# Minimum gas pressure generated by SiC in contact with silica

## Statement

Silicon carbide and silica in mutual contact produce silicon monoxide and carbon monoxide by the reaction

$$\mathrm{SiC(s)+2\,SiO_2(s)\rightleftharpoons 3\,SiO(g)+CO(g)}. \tag{1}$$

Let $p_0$ = 10⁵ Pa be the standard pressure, $T$ the temperature, $R$ the gas constant and $\Delta G^\circ$ the standard Gibbs energy of reaction (1) as written, per mole of SiC consumed. At equilibrium the partial pressures obey

$$K=\frac{p_{\mathrm{SiO}}^{3}\,p_{\mathrm{CO}}}{p_0^{4}},\qquad K=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right). \tag{2}$$

At fixed temperature the sum $P=p_{\mathrm{SiO}}+p_{\mathrm{CO}}$ has the unique minimum

$$P_{\min}=4p_0\left(\frac{K}{27}\right)^{1/4}\quad\text{at}\quad p_{\mathrm{SiO}}=3p_{\mathrm{CO}}, \tag{3}$$

provided that this point lies in the range where neither condensed silicon nor graphite forms. With $K_{\mathrm{Si}}$ and $K_{\mathrm{C}}$ the equilibrium constants of

$$\mathrm{Si+SiO_2\rightleftharpoons 2\,SiO(g)}, \tag{4}$$

$$\mathrm{SiO_2+3\,graphite\rightleftharpoons SiC+2\,CO(g)}, \tag{5}$$

the proviso reads

$$K\le K_{\mathrm{Si}}^{2}/3\qquad\text{and}\qquad K\le 27K_{\mathrm{C}}^{2}. \tag{6}$$

If one of these conditions fails, the minimum lies at the corresponding end of the range, as given in (15) and (16).

## Premises and conventions

1. The gas is ideal. The chemical potential of species $i$ is $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p_0)$.
2. SiC and SiO₂ are pure solids of fixed composition. Their chemical potentials equal the standard values at $T$; the dependence of these potentials on pressure is omitted.
3. Both solids are present and in equilibrium with the gas.
4. The further condensed phases admitted are pure silicon and graphite. They serve as reference states for the activities $a_{\mathrm{Si}}$ and $a_{\mathrm{C}}$.

The abbreviations $x=p_{\mathrm{SiO}}/p_0$ and $y=p_{\mathrm{CO}}/p_0$ are used below. Both are positive.

## Proof

### Equilibrium condition

At equilibrium the Gibbs energy does not change when reaction (1) advances by a small amount. Hence

$$3\mu_{\mathrm{SiO}}+\mu_{\mathrm{CO}}-\mu_{\mathrm{SiC}}-2\mu_{\mathrm{SiO_2}}=0.$$

Inserting premises 1 and 2 gives

$$\Delta G^\circ+RT\ln(x^3y)=0,\qquad \Delta G^\circ=3\mu^\circ_{\mathrm{SiO}}+\mu^\circ_{\mathrm{CO}}-\mu^\circ_{\mathrm{SiC}}-2\mu^\circ_{\mathrm{SiO_2}}.$$

Therefore $x^3y=K$, which is (2). One equation connects two pressures, so one of them remains free at fixed temperature.

### Minimum of the sum

Eliminating $y=K/x^3$ gives

$$\frac{P}{p_0}=x+\frac{K}{x^3}. \tag{7}$$

Its derivative is $1-3Kx^{-4}$, which vanishes at the single positive value

$$x_*=3^{1/4}K^{1/4}. \tag{8}$$

To see the whole curve, set $x=x_*u$ with $u>0$. Because $K=x_*^4/3$,

$$\frac{P}{p_0}=x_*\left(u+\frac{1}{3u^3}\right).$$

At $u=1$ this equals $4x_*/3$. Division by that value yields

$$\frac{P}{P_{\min}}=f(u)=\frac{1}{4}\left(3u+\frac{1}{u^3}\right),\qquad f'(u)=\frac34\left(1-\frac{1}{u^4}\right). \tag{9}$$

The derivative is negative for $u<1$ and positive for $u>1$. The sum thus falls strictly up to $u=1$ and rises strictly beyond it, so $u=1$ is the unique global minimum on the curve (2).

The carbon monoxide pressure at the minimum follows from $K=x_*^4/3$:

$$y_*=\frac{K}{x_*^3}=\frac{x_*}{3}=\left(\frac{K}{27}\right)^{1/4}.$$

Hence $p_{\mathrm{SiO}}=3p_{\mathrm{CO}}$ and $P_{\min}=p_0(x_*+y_*)=4p_0y_*$, which is (3).

If the gas contains further species, equation (2) still holds under the same premises. Their partial pressures are not negative, so the total gas pressure is then at least $P_{\min}$.

### Range in which SiC and silica coexist

The chemical potential of silicon is fixed by equilibrium with SiO and silica: $\mu_{\mathrm{Si}}=2\mu_{\mathrm{SiO}}-\mu_{\mathrm{SiO_2}}$. Relative to pure condensed silicon this means

$$a_{\mathrm{Si}}=\frac{x^2}{K_{\mathrm{Si}}}. \tag{10}$$

In the same way, reaction (5) gives $3\mu_{\mathrm{C}}=\mu_{\mathrm{SiC}}+2\mu_{\mathrm{CO}}-\mu_{\mathrm{SiO_2}}$, and so

$$a_{\mathrm{C}}=\left(\frac{y^2}{K_{\mathrm{C}}}\right)^{1/3}. \tag{11}$$

If $a_{\mathrm{Si}}>1$, the formation of condensed silicon lowers the Gibbs energy; if $a_{\mathrm{C}}>1$, the formation of graphite does. Coexistence of SiC and silica without a driving force for either phase therefore requires $a_{\mathrm{Si}}\le1$ and $a_{\mathrm{C}}\le1$, that is

$$x\le x_{\mathrm{Si}}=\sqrt{K_{\mathrm{Si}}},\qquad y\le y_{\mathrm{C}}=\sqrt{K_{\mathrm{C}}}. \tag{12}$$

Along the curve $y=K/x^3$ the second bound is a lower bound on $x$:

$$x\ge x_{\mathrm{C}}=\left(\frac{K}{\sqrt{K_{\mathrm{C}}}}\right)^{1/3}.$$

The width of this range follows from the decomposition of the carbide,

$$\mathrm{SiC\rightleftharpoons Si+C},\qquad K_{\mathrm{d}}=a_{\mathrm{Si}}a_{\mathrm{C}}. \tag{13}$$

Three times reaction (4), plus reaction (5), plus three times reaction (13) is twice reaction (1): silicon and carbon cancel, and $2\,\mathrm{SiC}+4\,\mathrm{SiO_2}\rightleftharpoons6\,\mathrm{SiO}+2\,\mathrm{CO}$ remains. Standard Gibbs energies add in the same combination, so the constants multiply:

$$K^2=K_{\mathrm{Si}}^{3}K_{\mathrm{C}}K_{\mathrm{d}}^{3}. \tag{14}$$

Taking the sixth root and dividing by $K_{\mathrm{C}}^{1/6}$ gives $x_{\mathrm{C}}=x_{\mathrm{Si}}\sqrt{K_{\mathrm{d}}}$. The range is

$$x_{\mathrm{Si}}\sqrt{K_{\mathrm{d}}}\le x\le x_{\mathrm{Si}}.$$

It has a finite width if $K_{\mathrm{d}}<1$, which means that the standard Gibbs energy of decomposition of SiC is positive.

### Location of the minimum in the range

The minimum is admitted if $x_*\le x_{\mathrm{Si}}$ and $y_*\le y_{\mathrm{C}}$. Raising both inequalities to the fourth power produces the two conditions in (6).

Suppose that the range is not empty but $x_*>x_{\mathrm{Si}}$. The sum then decreases throughout the range, by the sign of $f'$, and its smallest value is reached where silicon begins to form:

$$P=p_0\left(\sqrt{K_{\mathrm{Si}}}+\frac{K}{K_{\mathrm{Si}}^{3/2}}\right). \tag{15}$$

If instead $x_*<x_{\mathrm{C}}$, the sum increases throughout the range. Its smallest value is reached where graphite begins to form:

$$P=p_0\left[\left(\frac{K}{\sqrt{K_{\mathrm{C}}}}\right)^{1/3}+\sqrt{K_{\mathrm{C}}}\right]. \tag{16}$$

Since $x_{\mathrm{C}}\le x_{\mathrm{Si}}$, these two cases exclude each other. This completes the proof.

## Consequences

### A closed pocket selects the minimum

Consider a rigid, gas-tight pocket between SiC and silica at fixed temperature. It contains no gas at first, both solids remain in excess, and reaction (1) is the sole source of gas. When the reaction has produced a CO pressure $zp_0$, it has produced an SiO pressure $3zp_0$, because both gases share the same volume and temperature. Equilibrium requires

$$(3z)^3z=27z^4=K,\qquad z=\left(\frac{K}{27}\right)^{1/4}.$$

The final pressure is $4zp_0=P_{\min}$. The stoichiometric ratio of the products is the ratio at which the sum is smallest.

Now let the pocket contain CO at pressure $bp_0$ before the reaction starts, with $b>0$. Equilibrium then requires $27z^3(z+b)=K$. The left side increases strictly from zero without bound as $z$ grows, so there is one positive solution. Its ratio of SiO pressure to CO pressure, $3z/(z+b)$, is smaller than the stoichiometric ratio. By the uniqueness of the minimum, the final sum exceeds $P_{\min}$, although less gas is produced by the reaction than in the initially empty pocket: the factor $z+b$ exceeds $z$, so a smaller $z$ satisfies the equation.

### Direction of reaction at a prescribed pressure

Let the gas have the stoichiometric ratio and an arbitrary total pressure $P$. Then $x=3P/(4p_0)$ and $y=P/(4p_0)$, and the reaction quotient is

$$Q=x^3y=27\left(\frac{P}{4p_0}\right)^4=K\left(\frac{P}{P_{\min}}\right)^4.$$

The Gibbs energy of reaction (1) at this composition is

$$\Delta G=RT\ln\frac{Q}{K}=4RT\ln\frac{P}{P_{\min}}. \tag{17}$$

For $P<P_{\min}$ it is negative and the solids produce gas. For $P>P_{\min}$ it is positive and the gas reacts back to SiC and silica.

### Temperature dependence

Let $\Delta H^\circ$ be the standard enthalpy of reaction (1). The van 't Hoff equation at fixed standard pressure is $d\ln K/d(1/T)=-\Delta H^\circ/R$. Taking the logarithm of (3) and differentiating gives

$$\frac{d\ln P_{\min}}{d(1/T)}=-\frac{\Delta H^\circ}{4R}. \tag{18}$$

The factor one quarter arises because four moles of gas are produced per mole of reaction.

## Numerical illustration: SiC/SiO₂ in a vacuum furnace

The temperature is 1200 °C, or 1473.15 K, and the furnace pressure is 100 Pa. The following standard Gibbs energies at this temperature are assumed parameters of a model SiC/SiO₂ system:

- 200 kJ/mol for reaction (4), per mole of Si;
- 100 kJ/mol for reaction (5), per mole of SiO₂;
- 60 kJ/mol for reaction (13), per mole of SiC.

All pressures below are results of this model.

By the combination that led to (14), the standard Gibbs energy of reaction (1) is

$$\Delta G^\circ=\tfrac12\left(3\Delta G^\circ_{\mathrm{Si}}+\Delta G^\circ_{\mathrm{C}}+3\Delta G^\circ_{\mathrm{d}}\right),$$

where the subscripts denote reactions (4), (5) and (13). Its value is 440 kJ/mol, so that $K$ = 2.51 × 10⁻¹⁶. Equation (3) gives

$$P_{\min}=4p_0\left(\frac{K}{27}\right)^{1/4},$$

that is, 22.1 Pa. The following table lists this point, the two ends of the coexistence range, and the point at which SiO and CO together reach the furnace pressure.

| Equilibrium point | $p_{\mathrm{SiO}}$ (Pa) | $p_{\mathrm{CO}}$ (Pa) | Sum (Pa) |
|---|---:|---:|---:|
| Graphite begins to form | 2.46 | 1690 | 1690 |
| Sum equals furnace pressure | 6.45 | 93.6 | 100 |
| Minimum of the sum | 16.6 | 5.52 | 22.1 |
| Silicon begins to form | 28.5 | 1.09 | 29.6 |

The SiO pressure at the minimum is below its value at the silicon end, and the CO pressure is below its value at the graphite end. Both conditions in (6) are met, so the minimum is admitted.

From the graphite end of the range, the sum $P$ falls steeply with the CO pressure, passes through a shallow minimum and then rises slowly towards the silicon end, where SiO makes up most of it. The sum and the two partial pressures are plotted against $p_{\mathrm{SiO}}$ along the equilibrium curve (2) of the model system, with the temperature fixed at 1200 °C.

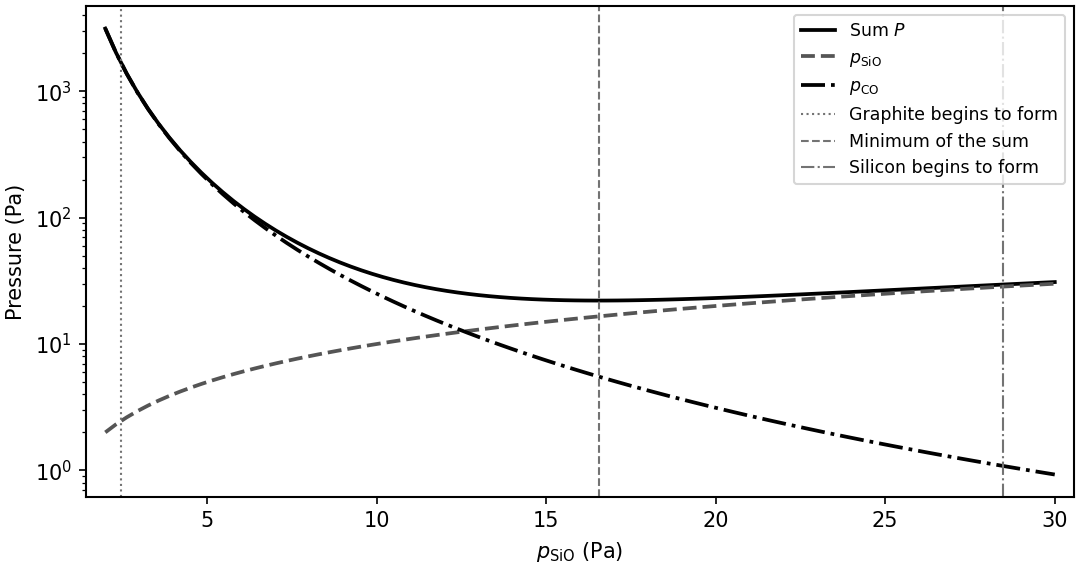

The second row of the table is found by solving $f(u)=P_{\mathrm f}/P_{\min}$, where $P_{\mathrm f}$ is the furnace pressure. Between the graphite end and the minimum, the sum falls strictly from a value above $P_{\mathrm f}$ to one below it, which gives one solution. Between the minimum and the silicon end, the sum stays below $P_{\mathrm f}$, so there is no second solution in the range. At that solution the gas contains more CO than SiO.

The furnace pressure is 4.53 times $P_{\min}$. Let it act on a freely movable, gas-tight cover over a pocket that contains SiO and CO in the stoichiometric ratio of reaction (1), and let this reaction be the sole conversion. Equation (17) then gives a Gibbs energy of reaction of 74.0 kJ/mol. It is positive, so the gas reacts back to SiC and silica. This removes SiO and CO in the same ratio, and the cover keeps their total pressure constant, so the driving force persists until the gas is consumed. In this model, the gas generated by SiC and silica alone cannot hold the pocket open against the furnace pressure.